# Tikhonov reduction and the first correction to the slow manifold

## Premises and notation

A slow variable $x(t)$ and a fast variable $y(t)$, both real scalars, obey

$$\dot x=f(x,y),\qquad \varepsilon\dot y=g(x,y),\qquad 0<\varepsilon<1. \tag{1}$$

A dot means $d/dt$, a prime means $d/dx$, and subscripts $x$ and $y$ mark partial derivatives. We use four premises.

1. The functions $f$ and $g$ are smooth and independent of $\varepsilon$ on a closed, bounded rectangle $D=I\times J$.
2. For every $x$ in $I$, the equation $g(x,y)=0$ has a root $y=h_0(x)$ in the interior of $J$.
3. The root is stable in the sense that $g_y\le-\kappa<0$ throughout $D$.
4. The initial point is independent of $\varepsilon$, and the solution stays in $D$ on a fixed interval $0\le t\le t_{\max}$.

The symbol $O(\varepsilon^n)$ denotes a quantity bounded in magnitude by a constant times $\varepsilon^n$ for sufficiently small $\varepsilon$. The constant may depend on $t_{\max}$, but not on $\varepsilon$ or $t$.

## Problem 1. The initial layer

*Bound the distance $u=y-h_0(x)$ from the root. How long does it take to become $O(\varepsilon)$?*

**Solution.** Consider first a linear equation $\varepsilon\dot w=-a(t)w+q(t)$ with $a\ge a_{\min}>0$ and $|q|\le q_{\max}$. With $\Phi(t)=\int_0^t a\,dt_*$, an integrating factor gives

$$w(t)=w(0)e^{-\Phi(t)/\varepsilon}+\frac1\varepsilon\int_0^t e^{-[\Phi(t)-\Phi(t_*)]/\varepsilon}\,q(t_*)\,dt_* .$$

Since $\Phi(t)-\Phi(t_*)\ge a_{\min}(t-t_*)$,

$$|w(t)|\le|w(0)|e^{-a_{\min}t/\varepsilon}+\frac{q_{\max}}{a_{\min}}. \tag{2}$$

By the implicit function theorem $h_0$ is smooth, with $h_0'=-g_x/g_y$. Because $g$ vanishes on the root, we can write

$$g(x,y)=-a\,u,\qquad a=-\int_0^1 g_y(x,h_0+\theta u)\,d\theta\ge\kappa .$$

Along the solution, therefore, $\varepsilon\dot u=-a(t)u-\varepsilon h_0'f$. With $B=\max_D|h_0'f|$, the bound (2) becomes

$$|u(t)|\le|u(0)|e^{-\kappa t/\varepsilon}+\frac{\varepsilon B}{\kappa}. \tag{3}$$

The exponential equals $\varepsilon$ at

$$t_1=\frac{\varepsilon}{\kappa}\ln\frac1\varepsilon , \tag{4}$$

so $u=O(\varepsilon)$ for $t\ge t_1$.

The logarithm is needed whenever $u(0)\ne0$. With $\bar\kappa=\max_D|g_y|$, the same integral formula gives $|u|\ge|u(0)|e^{-\bar\kappa t/\varepsilon}-\varepsilon B/\kappa$. Reaching $u=O(\varepsilon)$ thus takes at least $(\varepsilon/\bar\kappa)\ln(1/\varepsilon)-O(\varepsilon)$.

## Problem 2. The reduced flow

*Let $X(t)$ solve the reduced equation*

$$\dot X=F(X),\qquad F(X)=f\big(X,h_0(X)\big),\qquad X(0)=x(0),$$

*and suppose that it stays in $I$ up to $t_{\max}$. Compare $(x,y)$ with $(X,h_0(X))$.*

**Solution.** Put $L=\max_I|F'|$ and $N=\max_D|f_y|$. Splitting the difference of the velocities as

$$\dot x-\dot X=\big[F(x)-F(X)\big]+\big[f(x,y)-f(x,h_0(x))\big]$$

and integrating gives

$$|x-X|\le L\int_0^t|x-X|\,dt_*+N\int_0^t|u|\,dt_* .$$

By (3), the last integral is at most $\varepsilon(|u(0)|+Bt)/\kappa$, which does not decrease with $t$. Grönwall's inequality then yields

$$|x-X|\le\frac{\varepsilon N}{\kappa}\big(|u(0)|+Bt\big)e^{Lt}. \tag{5}$$

For the fast variable, $y-h_0(X)=u+[h_0(x)-h_0(X)]$, and the bracket is $O(\varepsilon)$ by (5). This is the **Tikhonov reduction**:

$$x=X+O(\varepsilon)\quad(0\le t\le t_{\max}),\qquad y=h_0(X)+O(\varepsilon)\quad(t_1\le t\le t_{\max}).$$

The estimate for $x$ includes the layer because the decaying term in (3) has a time integral of order $\varepsilon$.

## Problem 3. The first correction

*Find $h_1$ such that the graph of $H=h_0+\varepsilon h_1$ satisfies the condition for invariance under (1) up to $O(\varepsilon^2)$.*

**Solution.** A graph $y=h(x)$ is invariant when $\dot y=h'\dot x$ on it. By (1), this means that the residual

$$R[h]=g(x,h)-\varepsilon h'f(x,h) \tag{6}$$

vanishes. Taylor expansion about $h_0$ gives

$$R[H]=\varepsilon\,(g_yh_1-h_0'f)+O(\varepsilon^2),$$

with $f$ and the derivatives of $g$ evaluated at $(x,h_0(x))$. Premise 3 allows division by $g_y$, so the first-order term vanishes for

$$h_1=g_y^{-1}h_0'f=-\frac{g_xf}{g_y^2}. \tag{7}$$

The graph of $H$ is the **slow manifold to first order**. Along the reduced flow $h_0'f$ is the time derivative of $h_0$, and $g_y$ is negative. To first order, $H$ is therefore the value that $h_0$ had a time $\varepsilon/|g_y|$ earlier: the fast variable lags behind its moving root.

## Problem 4. Attraction to the corrected graph

*Show that $v=y-H(x)$ becomes $O(\varepsilon^2)$, and find the corrected equation for $x$.*

**Solution.** For small $\varepsilon$ the graph of $H$ lies in $D$, by premise 2. Differentiating $v$ and subtracting the residual gives

$$\varepsilon\dot v=g(x,y)-\varepsilon H'f(x,y)=-b(t)v+R[H],$$

$$b=-\int_0^1\big(g_y-\varepsilon H'f_y\big)\Big|_{(x,\,H+\theta v)}\,d\theta .$$

Let $C$ be a bound on $|H'f_y|$ that is independent of $\varepsilon$. Then $b\ge\kappa-\varepsilon C$, which is positive for small $\varepsilon$, and (2) gives

$$|v(t)|\le|v(0)|\,e^{Ct}e^{-\kappa t/\varepsilon}+\frac{\max_I|R[H]|}{\kappa-\varepsilon C}.$$

The last term is $O(\varepsilon^2)$ by Problem 3. The factor $e^{-\kappa t/\varepsilon}$ reaches $\varepsilon^2$ at $t=2t_1$. Hence, for $2t_1\le t\le t_{\max}$,

$$\boxed{\,y=h_0(x)+\varepsilon\,g_y^{-1}h_0'f+O(\varepsilon^2)\,} \tag{8}$$

Inserting this in $\dot x=f(x,y)$ gives, on the same interval,

$$\dot x=F(x)+\varepsilon f_yh_1+O(\varepsilon^2). \tag{9}$$

In (8) and (9) the coefficients are evaluated at $(x,h_0(x))$, where $x$ is the solution of the full system (1).

## Problem 5. The Lindemann scheme

*Model the isomerisation of cyclopropane A to propene P through an energised molecule A\* by*

$$\mathrm{A+M}\ \underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\ \mathrm{A^*+M},\qquad \mathrm{A^*}\xrightarrow{k_2}\mathrm P .$$

*Assume mass-action kinetics at fixed temperature and volume, with every molecule equally effective as the collision partner M. Start from $[\mathrm A]=c_0$ and $[\mathrm A^*]=0$. Find the decay coefficient $k=-d\ln[\mathrm A]/d\tau$, where $\tau$ is the physical time, to first relative order in $k_1/k_{-1}$.*

**Solution.** Each step conserves the number of molecules, so the number density $n=[\mathrm M]$ is constant. The rate equations are

$$\frac{d[\mathrm A]}{d\tau}=-k_1n[\mathrm A]+k_{-1}n[\mathrm A^*],\qquad \frac{d[\mathrm A^*]}{d\tau}=k_1n[\mathrm A]-(k_{-1}n+k_2)[\mathrm A^*].$$

Define

$$\varepsilon=\frac{k_1}{k_{-1}},\quad \lambda=\frac{k_2}{k_{-1}n},\quad s=1+\lambda,\quad t=k_1n\tau,\quad x=\frac{[\mathrm A]}{c_0},\quad y=\frac{[\mathrm A^*]}{\varepsilon c_0}.$$

The equations take the form (1):

$$\dot x=y-x,\qquad \varepsilon\dot y=x-sy,\qquad x(0)=1,\quad y(0)=0. \tag{10}$$

We let $\varepsilon\to0$ at fixed $\lambda>0$. On no edge of the unit square does the flow point outward, so the solution stays in that square. The premises hold with $I=[0,1]$, $J=[-1,1]$ and $\kappa=-g_y=s$. Problems 2 and 3 give

$$h_0=\frac xs,\qquad F=-\frac{\lambda}{s}x,\qquad X=e^{-\lambda t/s},\qquad h_1=\frac{\lambda}{s^3}x .$$

The root $h_0$ is the steady-state approximation for A\*. Since $f_y=1$, equation (9) reads

$$\dot x=-\frac\lambda s\Big(1-\frac{\varepsilon}{s^2}\Big)x+O(\varepsilon^2).$$

From $\dot x\ge-x$ we have $x\ge e^{-t_{\max}}$, so division by $x$ preserves the order of the error. In physical units,

$$k=k_{\mathrm L}\Big[1-\frac{\varepsilon}{s^2}+O(\varepsilon^2)\Big],\qquad k_{\mathrm L}=\frac{k_1k_2n}{k_{-1}n+k_2}. \tag{11}$$

This holds from $\tau=2\tau_1$ onward, up to the time corresponding to $t_{\max}$, where (4) gives

$$\tau_1=\frac{\ln(k_{-1}/k_1)}{k_{-1}n+k_2}. \tag{12}$$

The Lindemann coefficient $k_{\mathrm L}$ approaches $k_1n$ at low density and $k_\infty=k_1k_2/k_{-1}$ at high density. The correction lowers $k$: the lagging population of A\* lies above its steady-state value, so deactivation returns more molecules to A.

## Problem 6. A check in closed form

*Solve (10) and test the orders of error found above.*

**Solution.** By (6), a line $y=mx$ is invariant if $\varepsilon m^2+(s-\varepsilon)m-1=0$. Let $m$ be the positive root:

$$m=\frac{2}{s-\varepsilon+\sqrt{(s-\varepsilon)^2+4\varepsilon}}=\frac1s+\varepsilon\frac{\lambda}{s^3}+\varepsilon^2m_2+O(\varepsilon^3),\qquad m_2=\frac{\lambda(\lambda-1)}{s^5}.$$

The first two terms reproduce $H$. The other root is $-1/(\varepsilon m)$. Motion along the two lines decays at the rates

$$r_{\mathrm s}=1-m,\qquad r_{\mathrm f}=1+\frac1{\varepsilon m}=\frac s\varepsilon+m .$$

The superposition that meets the initial conditions is

$$x=\frac{e^{-r_{\mathrm s}t}+\varepsilon m^2e^{-r_{\mathrm f}t}}{1+\varepsilon m^2},\qquad y=\frac{m\,(e^{-r_{\mathrm s}t}-e^{-r_{\mathrm f}t})}{1+\varepsilon m^2}. \tag{13}$$

It follows that $y-mx=-me^{-r_{\mathrm f}t}$, and so

$$v=\big[\varepsilon^2m_2+O(\varepsilon^3)\big]x-me^{-r_{\mathrm f}t}.$$

Now $e^{-r_{\mathrm f}t_1}=\varepsilon^{1+\varepsilon m/s}$, and at fixed $t>0$ expansion of (13) gives $x-X=\varepsilon X(\lambda t-s)/s^3+O(\varepsilon^2)$. As $\varepsilon\to0$, therefore,

$$\frac{v(t_1)}{\varepsilon}\to-\frac1s,\qquad \frac{v(2t_1)}{\varepsilon^2}\to m_2-\frac1s,\qquad \frac{x(1)-X(1)}{\varepsilon}\to-\frac{e^{-\lambda/s}}{s^3}. \tag{14}$$

At $t_1$ the remnant of the layer is still of the same order as the correction $\varepsilon h_1$, which is why (8) starts at $2t_1$. The third limit shows that the order $\varepsilon$ in (5) cannot be improved.

The wait until $2t_1$ in (8) can be seen in the exact solution (13), whose distances $|u|$ from the root and $|v|$ from the corrected graph are plotted against $t/t_1$ for $\varepsilon=$ 0.01 and $\lambda=$ 0.259. Both first fall with the layer term $me^{-r_{\mathrm f}t}$ and are still comparable at $t_1$. Then $u$ changes sign, at the dip, and levels off near $\varepsilon h_1$, whereas $|v|$ is of order $\varepsilon^2$ by $2t_1$ and levels off near $\varepsilon^2|m_2|x$.

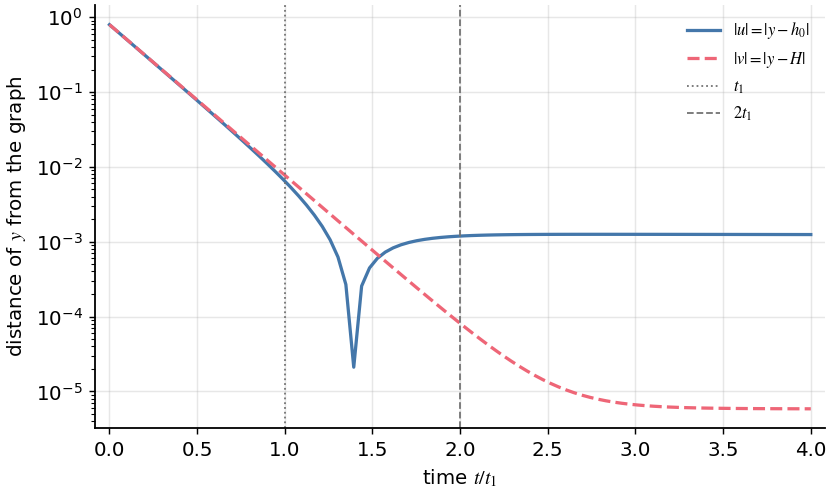

## Problem 7. Numbers for a model of cyclopropane

*Take an ideal gas at $T=$ 750 K and $p=$ 400 Pa. Assume the model rate constants $k_1=$ 1.0 × 10⁻²⁰ cm³/s, $k_{-1}=$ 1.0 × 10⁻¹⁰ cm³/s and $k_2=$ 1.0 × 10⁶ s⁻¹. First test (14) with larger values of $k_1$. Then find the layer duration and the decay coefficient for the assumed $k_1$.*

**Solution.** With Boltzmann's constant $k_{\mathrm B}$, the density is $n=p/(k_{\mathrm B}T)=$ 3.86 × 10¹⁶ cm⁻³, so $\lambda=$ 0.259. Changing $k_1$ changes $\varepsilon$ and leaves $\lambda$ fixed. Equation (13) gives:

| $\varepsilon$ | $v(t_1)/\varepsilon$ | $v(2t_1)/\varepsilon^2$ | $[x(1)-X(1)]/\varepsilon$ |
|---|---|---|---|
| 0.01 | −0.7734 | −0.8099 | −0.4076 |
| 0.001 | −0.7911 | −0.8481 | −0.4080 |
| 0.0001 | −0.7939 | −0.8541 | −0.4081 |
| limit (14) | −0.7944 | −0.8550 | −0.4081 |

For the assumed $k_1$, the small parameter is $\varepsilon=$ 1.0 × 10⁻¹⁰. By (12), the energised molecules come within $O(\varepsilon)$ of the steady state, in the scaled variable $y$, after $\tau_1=$ 4.73 × 10⁻⁶ s. They follow the corrected manifold (8) from $2\tau_1=$ 9.47 × 10⁻⁶ s.

Equation (11) gives $k_{\mathrm L}=$ 7.94 × 10⁻⁵ s⁻¹, which is 0.794 times the high-density limit $k_\infty=$ 1.00 × 10⁻⁴ s⁻¹. The decay time is $1/k_{\mathrm L}=$ 1.26 × 10⁴ s, and the interval $2\tau_1$ amounts to a fraction 7.52 × 10⁻¹⁰ of it. After that interval the model's cyclopropane decays with a coefficient that the first correction to the slow manifold places below $k_{\mathrm L}$ by the relative amount $\varepsilon/s^2=$ 6.31 × 10⁻¹¹.